# Hall's adsorption law for segregation on a facet

A facet grows layer by layer. Each new layer takes up solute with one distribution coefficient, exchanges solute with the melt while it is exposed, and keeps what it holds when the next layer covers it. This guide derives the resulting facet coefficient for antimony on a (111) facet of germanium. At each **Pause**, write down your prediction before you read on.

## Symbols and premises

All concentrations are numbers of antimony atoms per unit volume. The melt that touches the facet has concentration $C_L$, and the exposed top layer has concentration $c(t)$, where $t$ is the time since that layer was laid at the point considered. The ratio

$$\kappa(t)=\frac{c(t)}{C_L}$$

is the momentary distribution coefficient of the layer. It refers to the melt at the interface, not to the melt far away.

The derivation uses these premises.

1. **Layer growth.** The facet advances by identical layers of height $h$. Straight parallel steps with equal spacing $\lambda$ sweep across it at constant speed $u$. The growth rate normal to the facet is $v$.
2. **Steady melt.** $C_L$ and the temperature at the facet are constant.
3. **Adsorption.** A layer starts with $\kappa(0)=k_a$, the adsorption coefficient.
4. **Exchange.** Per unit area and time, the exposed layer gains $\alpha C_L$ antimony atoms from the melt and loses $\beta c$ to it. The constants $\alpha$ and $\beta$ have the dimension of a velocity. The concentration is uniform through the height of the layer, and antimony moves neither along the layer nor into the layer below.
5. **Bulk equilibrium.** The exchange balances when the layer has the equilibrium distribution coefficient $k$ of the bulk crystal.
6. **Burial.** Exchange stops when the next layer covers the point, and no antimony moves in the solid afterwards.

The quantity sought is the facet coefficient $k_f$, the concentration in the grown crystal divided by $C_L$.

## Step 1: How long is a layer exposed?

**Pause.** Suppose the steps move twice as fast but are also twice as far apart. Does the exposure time change?

Stand at a fixed point of the facet. One step passes and lays a layer there. The next step is a distance $\lambda$ behind and arrives after the time

$$t_b=\frac{\lambda}{u}.$$

Each passage raises the surface by $h$, so the growth rate over a whole period is

$$v=\frac{h}{t_b}=\frac{hu}{\lambda}.$$

Solving for the exposure time gives

$$t_b=\frac{h}{v}.$$

Doubling both $u$ and $\lambda$ leaves $t_b$ unchanged. The step speed and the spacing enter through their ratio, and the growth rate fixes that ratio once $h$ is known. The result is the same at every point of the facet, because every point sees the same interval between steps.

## Step 2: How does the exposed layer change?

**Pause.** If $k_a>k$, does the layer gain or lose antimony while it waits?

Take an area $A$ of the layer. Its volume is $Ah$, so it contains $Ahc$ antimony atoms. Premise 4 gives the balance

$$Ah\,\frac{dc}{dt}=A(\alpha C_L-\beta c).$$

Divide by $AhC_L$:

$$\frac{d\kappa}{dt}=\frac{\alpha-\beta\kappa}{h}.$$

By premise 5 the right-hand side vanishes at $\kappa=k$. Hence $\alpha=\beta k$, and

$$\frac{d\kappa}{dt}=-\frac{\beta}{h}(\kappa-k)=-\frac{\kappa-k}{\tau},\qquad \tau=\frac{h}{\beta}.$$

The time constant $\tau$ is thus the layer height divided by the loss velocity. For $\kappa>k$ the derivative is negative: a layer that starts above equilibrium loses antimony. For $\kappa<k$ it gains antimony.

## Step 3: Solve the relaxation equation

**Pause.** Which factor turns the left-hand side of $d\kappa/dt+\kappa/\tau=k/\tau$ into a single derivative?

The factor is $e^{t/\tau}$. Multiplying by it and using the product rule gives

$$\frac{d}{dt}\left(\kappa e^{t/\tau}\right)=\frac{k}{\tau}e^{t/\tau}.$$

Integrate from $0$ to $t$ with $\kappa(0)=k_a$:

$$\kappa(t)e^{t/\tau}-k_a=k\left(e^{t/\tau}-1\right).$$

Now multiply by $e^{-t/\tau}$ and collect terms:

$$\kappa(t)=k+(k_a-k)e^{-t/\tau}.$$

At $t=0$ this returns $k_a$, as premise 3 requires. The distance from equilibrium, $\kappa-k$, shrinks by the factor $e^{-1}$ in each interval $\tau$.

## Step 4: Bury the layer

**Pause.** Does the crystal keep the value of $\kappa$ at the end of the exposure, or its average over the exposure?

Premise 6 freezes the antimony that is present at the moment of burial. The end value therefore counts:

$$k_f=\kappa(t_b)=\kappa\!\left(\frac hv\right).$$

Inserting the solution gives **Hall's adsorption law**:

$$\boxed{k_f=k+(k_a-k)\exp\!\left(-\frac{h}{v\tau}\right)}$$

Every layer has the same history, so every layer is buried with this value. The average over any whole number of layers is then also $k_f$.

A count of atoms confirms the choice of the end value. Per unit volume of layer and per unit $C_L$, the initial uptake is $k_a$, and the net gain during exposure is

$$\int_0^{h/v}\frac{k-\kappa(t)}{\tau}\,dt=-(k_a-k)\left(1-e^{-h/(v\tau)}\right).$$

Adding $k_a$ reproduces $k_f$. The time average of the exposed surface is a different quantity. With $x=h/(v\tau)$ it equals

$$\frac{1}{t_b}\int_0^{t_b}\kappa\,dt=k+(k_a-k)\frac{1-e^{-x}}{x}.$$

Since $e^{-t/\tau}$ falls throughout the exposure, its average is larger than its end value. The time average therefore lies closer to $k_a$ than the buried value does.

## Read the law

Define the characteristic velocity

$$v_c=\frac h\tau=\beta.$$

The law becomes

$$k_f=k\left(1-e^{-v_c/v}\right)+k_a e^{-v_c/v}.$$

This is a weighted mean. Both weights are positive and they sum to one, so for $k_a\ne k$ the facet coefficient lies strictly between $k$ and $k_a$.

**Pause.** Which end of this interval belongs to fast growth?

For $v\to\infty$ the exposure time tends to zero, the exponential tends to one, and $k_f\to k_a$. For $v\to0^+$ the exposure time grows without bound, the exponential tends to zero, and $k_f\to k$. The two coefficients have equal weight when $e^{-v_c/v}=1/2$, that is, at

$$v=\frac{v_c}{\ln 2}.$$

### What if the layers are thicker?

**Pause.** Let the steps merge into groups, so that each layer has height $mh$. Keep $v$, $k_a$, $\alpha$ and $\beta$ fixed, and keep the concentration uniform through the thicker layer. Does $k_f$ change?

The exposure time becomes $mh/v$. The relaxation time becomes $mh/\beta=m\tau$. Their ratio is

$$\frac{mh/v}{m\tau}=\frac{h}{v\tau},$$

so $k_f$ stays the same. If instead $\tau$ were held fixed while the height rose to $mh$, the exponent would be multiplied by $m$. A statement about layer height is complete once it says whether $\beta$ or $\tau$ is held fixed.

## How strongly does growth rate matter?

Compare steady growth at neighbouring rates, with $k$, $k_a$ and $v_c$ fixed. Differentiating the law gives

$$\frac{dk_f}{dv}=(k_a-k)\frac{v_c}{v^2}e^{-v_c/v}.$$

For $k_a>k$ faster growth raises the antimony uptake. For $k_a<k$ it lowers the uptake.

**Pause.** The slope tends to zero for both very slow and very fast growth. Where is its magnitude greatest?

The factor that depends on $v$ has the derivative

$$\frac{d}{dv}\left(\frac{e^{-v_c/v}}{v^2}\right)=\frac{v_c-2v}{v^4}\,e^{-v_c/v}.$$

It is positive for $v<v_c/2$ and negative for $v>v_c/2$. The slope thus has its greatest magnitude at $v=v_c/2$.

For relative changes, multiply the slope by $v/k_f$ and use $(k_a-k)e^{-v_c/v}=k_f-k$:

$$S=\frac{v}{k_f}\frac{dk_f}{dv}=\left(1-\frac{k}{k_f}\right)\frac{v_c}{v}.$$

To first order, a small relative change in growth rate is multiplied by $S$ to give the relative change in $k_f$.

## What if burial is irregular?

Premise 1 gives every layer the same exposure time. Replace that part of the premise: let the exposure times $T$ at a point be random with mean $\bar T=h/v$, and keep the other premises. All layers have the same height, so the mean crystal coefficient gives each layer the same weight:

$$\bar k_f=k+(k_a-k)\left\langle e^{-T/\tau}\right\rangle.$$

**Pause.** For $k_a>k$, does irregular burial raise or lower the mean uptake?

The function $e^{-T/\tau}$ is convex in $T$. Jensen's inequality gives

$$\left\langle e^{-T/\tau}\right\rangle\ge e^{-\bar T/\tau}.$$

Irregular burial therefore cannot lower the mean uptake when $k_a>k$. As an explicit case, take the exponential distribution $p(T)=e^{-T/\bar T}/\bar T$. Then

$$\left\langle e^{-T/\tau}\right\rangle=\frac1{\bar T}\int_0^\infty e^{-T(1/\bar T+1/\tau)}\,dT=\frac{1}{1+\bar T/\tau}=\frac{v}{v+v_c},$$

and the mean coefficient is

$$\bar k_f=k+(k_a-k)\frac{v}{v+v_c}.$$

The exponential form of Hall's law thus rests on both first-order exchange and regular burial.

## Recover the parameters from three growth rates

**Pause.** Can values of $k_f$ at different growth rates determine $h$ and $\tau$ separately?

They cannot: the law contains these two quantities through $v_c=h/\tau$ alone. The three parameters $k$, $k_a$ and $v_c$ can be recovered as follows, provided $k_a\ne k$.

Choose three growth rates with equally spaced reciprocals:

$$\frac1{v_2}-\frac1{v_1}=\frac1{v_3}-\frac1{v_2}=d>0.$$

Call the facet coefficients $k_1$, $k_2$ and $k_3$. With $q=e^{-v_cd}$, the law gives

$$k_2-k=q(k_1-k),\qquad k_3-k=q^2(k_1-k).$$

Hence $(k_2-k)^2=(k_1-k)(k_3-k)$. The terms in $k^2$ cancel, which leaves

$$k=\frac{k_1k_3-k_2^2}{k_1+k_3-2k_2}.$$

The denominator equals $(k_1-k)(1-q)^2$, which is nonzero under the stated conditions. Successive differences also have the ratio $q$, so

$$v_c=\frac1d\ln\frac{k_1-k_2}{k_2-k_3}.$$

The first growth rate then yields the adsorption coefficient:

$$k_a=k+(k_1-k)e^{v_c/v_1}.$$

## Numerical illustration: antimony on a germanium (111) facet

Consider a model facet that grows at 20 µm/s. The melt at the interface contains 10¹⁹ antimony atoms per cm³. The model has four assumed parameters:

| Assumed parameter | Value |
|---|---|
| Layer height $h$ | 0.33 nm |
| Relaxation time $\tau$ | 2 × 10⁻⁵ s |
| Equilibrium coefficient $k$ | 0.003 |
| Adsorption coefficient $k_a$ | 0.006 |

The results below belong to this model, since they rest on the assumed parameters.

**Exposure.** Each layer waits for

$$t_b=\frac hv,$$

which is 1.65 × 10⁻⁵ s. The characteristic velocity $h/\tau$ is 16.5 µm/s, and the exponent $x=h/(v\tau)$ is 0.825.

**Pause.** Will $k_f$ lie closer to $k$ or to $k_a$?

The weight of $k_a$ is $e^{-x}$, here 0.438. It is less than one half, so $k_f$ lies closer to $k$.

**Facet coefficient.** Hall's law gives $k_f$ = 0.00431. The antimony concentration in the facet-grown crystal is $k_fC_L$, or 4.31 × 10¹⁶ cm⁻³.

**Comparison with equilibrium.** A crystal region grown from the same interface melt with coefficient $k$ would contain 3.00 × 10¹⁶ cm⁻³. The facet region holds 1.44 times this concentration.

**Growth-rate response.** The relative sensitivity $S$ is 0.251. To first order, a growth rate higher by 1 percent raises the facet's antimony concentration by 0.251 percent at fixed $C_L$.

**Irregular burial.** With exponentially distributed exposure times of the same mean, the mean coefficient would be 0.00464. It exceeds the value for regular burial, in agreement with Jensen's inequality for $k_a>k$.

The plot below shows both coefficients against the growth rate, with $h$ = 0.33 nm, $\tau$ = 2 × 10⁻⁵ s, $k$ = 0.003 and $k_a$ = 0.006 held fixed. Both rise from near $k$ in slow growth towards $k_a$ in fast growth, and the curve for exponentially distributed exposure times lies above Hall's law throughout.

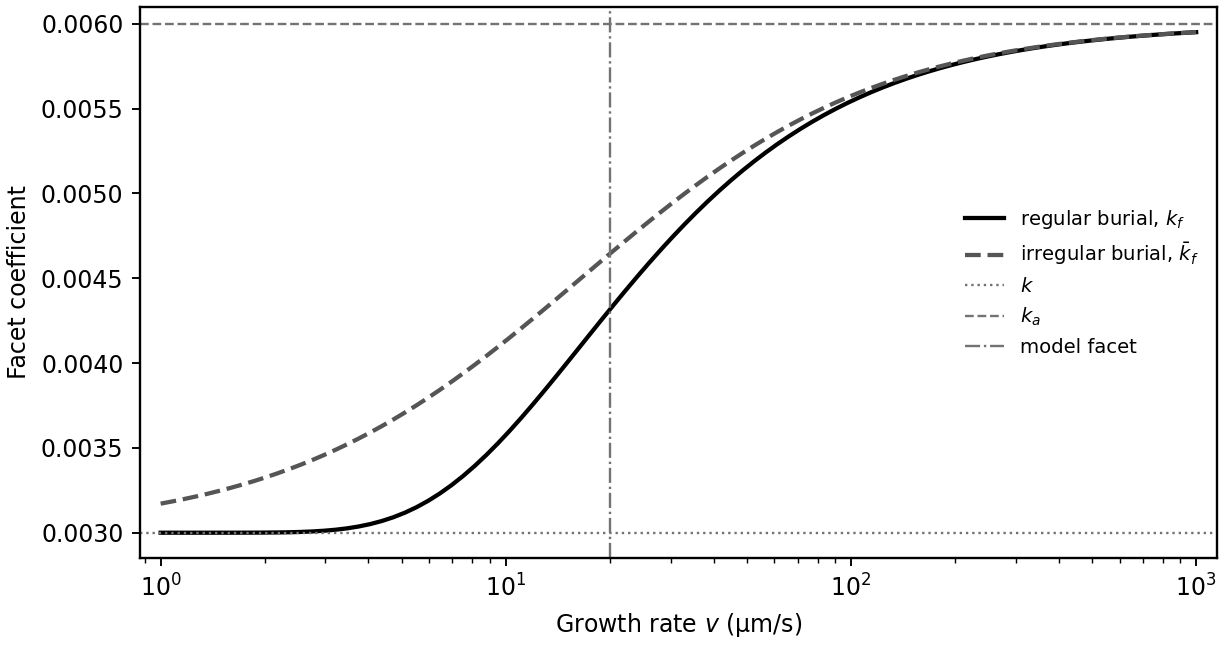

